Thermal noise of a long-channel MOSFET from two noise sources

The drain-current thermal noise of a long-channel MOSFET follows exactly from two noise sources placed at the right points of the channel. The result is

S_Id = 4kTγ g_d0, with γ = (2/3)(1 + η + η²)/(1 + η) and η = 1 − V_d/V_dsat.

Here S_Id is the one-sided spectral density in A²/Hz, and g_d0 is the drain conductance at vanishing drain bias. The factor γ falls from 1 at zero drain bias to 2/3 at saturation.

1. Premises and the dc channel

Take an n-channel device of length L and width W, with x running from source to drain. The channel potential V(x) rises from 0 to V_d. The premises are:

- constant mobility μ, strong inversion and drift current alone;
- a threshold voltage that is the same all along the channel, so that V_dsat equals the gate overdrive V_ov;
- thermal noise at the lattice temperature T in each slice, uncorrelated between slices;
- frequencies low enough for the dc channel equations to hold at each instant, and hf ≪ kT;
- gate, source and drain held at fixed voltages, and noise small enough to linearise.

With oxide capacitance C_ox per area, the local channel conductance times length is

g(V) = μ W C_ox (V_ov − V) = L g_d0 q, where q = 1 − V/V_dsat and g_d0 = μ C_ox (W/L) V_ov.

The normalised charge q falls from 1 at the source to η at the drain. The current I, counted positive from drain to source, obeys I dx = g dV. Integration over the channel gives

I = g_d0 V_dsat (1 − η²)/2.

Two consequences are needed below. A slice with voltage drop dV has resistance dx/g = dV/I, so equal voltage drops mean equal resistances. The whole channel has the resistance V_d/I = 2/[g_d0(1 + η)].

2. What one noise voltage does to the drain current

Insert a small voltage source e at a fixed point x₁, where the potential is V₁. The potential now jumps from V₁ to V₁ + e. Integrating I dx = g dV on both sides of the jump and adding the two parts gives

I L = ∫₀^{V_d} g dV − ∫_{V₁}^{V₁+e} g dV.

To first order in e, the current changes by

δI = −g(V₁) e/L = −g_d0 q₁ e.

The shift of V₁ itself enters at second order. A noise voltage near the source, where q is larger, therefore moves the drain current more than an equal one near the drain.

3. The smallest model

Replace the distributed noise by a few uncorrelated voltage sources that share the channel resistance V_d/I. Each source sits at a fixed fraction θ of the voltage drop, the same fraction at every bias, so its charge is q = 1 − θ(1 − η).

One source. It carries the full resistance and gives

γ₁ = 2q²/(1 + η), with q² = (1 − θ)² + 2θ(1 − θ)η + θ²η².

To match the stated γ at every η, q² must equal (1 + η + η²)/3. The first and last coefficients require 1 − θ = θ = 1/√3 for θ between 0 and 1. These two numbers add up to 2/√3 and not to 1, so one source cannot do it. At the midpoint, θ = 1/2, it gives γ₁ = (1 + η)/2, which tends to 1/2 at saturation.

Two sources. Give each one half of the resistance,

R = V_d/(2I) = 1/[g_d0(1 + η)],

and place them symmetrically at θ = 1/2 ∓ s. Their charges are

q₁,₂ = (1 + η)/2 ± s(1 − η).

Each source has the voltage spectral density 4kTR. Adding the two current spectra gives

S_Id = 4kTR g_d0² (q₁² + q₂²) = 4kT g_d0 (q₁² + q₂²)/(1 + η),

q₁² + q₂² = (1 + η)²/2 + 2s²(1 − η)².

The choice s² = 1/12, or s = 1/(2√3), turns the last line into 2(1 + η + η²)/3. Hence

γ = (2/3)(1 + η + η²)/(1 + η).

Within this class of models, two sources are the smallest number that reproduces the result at every bias.

4. Comparison with the continuous channel

For the real distribution of noise, a slice has the voltage spectral density 4kT dV/I and the transfer factor g/L. Summing over uncorrelated slices gives the general statement

S_Id = [4kT/(L² I)] ∫₀^{V_d} g² dV.

With g = L g_d0 q and dV = −V_dsat dq, the integral becomes L² g_d0² V_dsat (1 − η³)/3. Division by the current yields

γ = (2/3)(1 − η³)/(1 − η²) = (2/3)(1 + η + η²)/(1 + η).

The two models agree because the noise depends on the mean of q² over equal voltage steps. That mean is the square of the average charge plus the variance. A uniform spread of width 1 − η has the variance (1 − η)²/12, and the two sources have this same variance. A single midpoint source has none, and it misses

γ − (1 + η)/2 = (1 − η)²/[6(1 + η)].

5. Numbers for a 10 µm device

Consider a model silicon nMOSFET with L = 10 µm at T = 300 K. Assumed parameters are W = 10 µm, μ = 500 cm²/(V s), C_ox = 3.5 × 10⁻⁷ F/cm² and V_ov = 1 V. They give g_d0 = 175 µS.

At V_d = 0.5 V, η = 0.500 and the current is 65.6 µA. Each source has the resistance R = 3810 Ω.

Source 1: q₁ = 0.894, at x/L = (1 − q₁²)/(1 − η²) = 0.267, contributing 1.55 × 10⁻²⁴ A²/Hz.
Source 2: q₂ = 0.606, at x/L = (1 − q₂²)/(1 − η²) = 0.844, contributing 7.09 × 10⁻²⁵ A²/Hz.

The sum is 2.26 × 10⁻²⁴ A²/Hz. The source nearer the device's source terminal contributes more, although both have the same resistance.

The next table compares γ at several biases. The continuous values come from numerical integration of q over position, γ = ∫₀¹ √[1 − (1 − η²)ξ] dξ with ξ = x/L. This form follows from the general statement through g dV = I dx.

V_d (V) | η | one midpoint source | two sources | continuous channel | S_Id (A²/Hz), two sources
→ 0 | 1 | 1 | 1 | 1 | 2.90 × 10⁻²⁴
0.25 | 0.750 | 0.875 | 0.881 | 0.881 | 2.55 × 10⁻²⁴
0.5 | 0.500 | 0.750 | 0.778 | 0.778 | 2.26 × 10⁻²⁴
0.75 | 0.250 | 0.625 | 0.700 | 0.700 | 2.03 × 10⁻²⁴
→ 1 | 0 | 1/2 | 0.667 | 0.667 | 1.93 × 10⁻²⁴

The last row is the limit of the model as V_d approaches V_dsat from below, where the calculated charge at the drain goes to zero.

6. Consequences for parameter extraction

The derivative

dγ/dη = (2/3) η(2 + η)/(1 + η)²

is positive for 0 < η ≤ 1. Since η decreases with drain bias, γ falls steadily from 1 to 2/3.

The slope of the output curve is g_d = dI/dV_d = g_d0 η. Inserting this slope into 4kTg_d would predict zero noise at saturation, whereas the channel gives (2/3)·4kTg_d0. The dc ratio I/V_d = g_d0(1 + η)/2 would predict one half in place of two thirds. To extract γ from a measured thermal-noise spectrum, divide S_Id by 4kTg_d0, with g_d0 taken at the same gate voltage and vanishing drain bias.

The plot below shows S_Id/(4kTg_d0) against V_d/V_dsat at fixed gate voltage for the channel, together with the values obtained by putting I/V_d or g_d in place of γg_d0. All three curves start at 1, but both substitutes fall below the channel noise as the drain bias rises, and the gaps are widest at saturation. The curve for I/V_d is also that of the single midpoint source, since both equal (1 + η)/2.

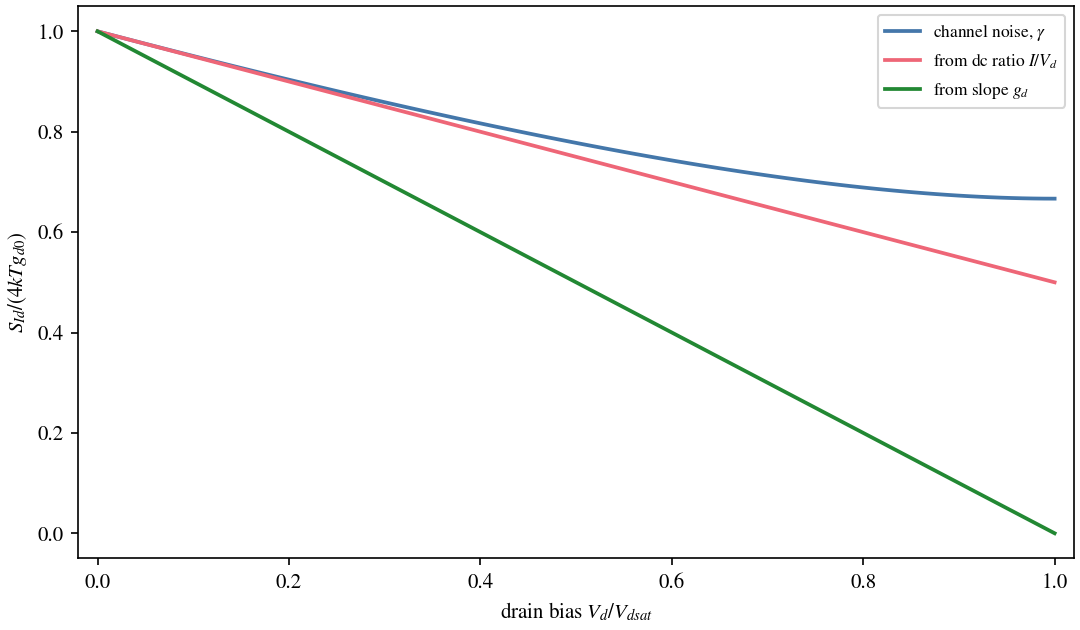

